The curves follow one contribution to the perturbative triples correction of coupled-cluster theory, which estimates the energy gained when three electrons are excited together. The dotted line marks a model chain with five sites and four electrons. Away from it, only the gap $g=\varepsilon_3-\varepsilon_2$ between the highest filled and lowest empty orbital changes; the interaction integrals and $\varepsilon_4-\varepsilon_1$ stay fixed.

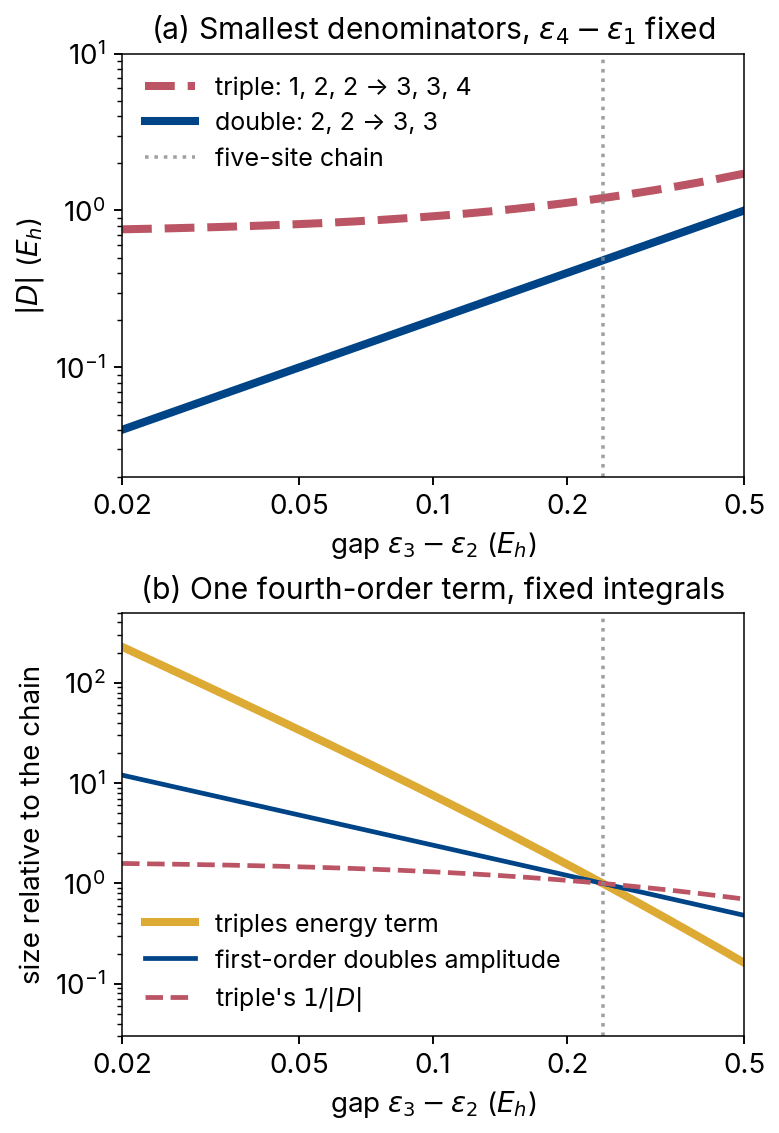

**Panel (a), left end of the dashed curve.** $|D|$ is the orbital-energy cost of an excitation. Two electrons cross the gap, costing $2g$; the third goes from orbital 1 to orbital 4. Read the height here and subtract $0.04\,E_h$: the remainder is the third electron's cost, a floor that closing the gap cannot remove.

**Panel (b), left edge, thin curves.** The doubles amplitude, the weight of the two-electron excitation, has grown about 12-fold; the triple's $1/|D|$ only about 1.6-fold. The energy term contains the amplitude squared, once for making the triple and once for its effect back on the energy. So multiply $12^2\times1.6$ and check the product against the yellow curve.

**Panel (b), yellow curve from 0.1 to 0.05.** Halving the gap multiplies the term by between four and five. Further left the factor approaches four, because the floor takes over and leaves

$$|E|\propto\frac{1}{g^{2}\,(2g+\varepsilon_4-\varepsilon_1)}\;\to\;\frac{1}{g^2}.$$

A triples denominator safely away from zero therefore doesn't guarantee a safe correction. This law uses first-order amplitudes; converged ones need not follow it.

**Panel (b), yellow curve at 0.024: a new case.** Here the gap is a tenth of the chain's. Now imagine a system in which $\varepsilon_4-\varepsilon_1$ has also shrunk tenfold, with the same integrals. The floor sinks with the gap, the law becomes $1/g^3$, and the term grows 1000-fold. Read the yellow curve to see how much of that growth the fixed outer levels prevent.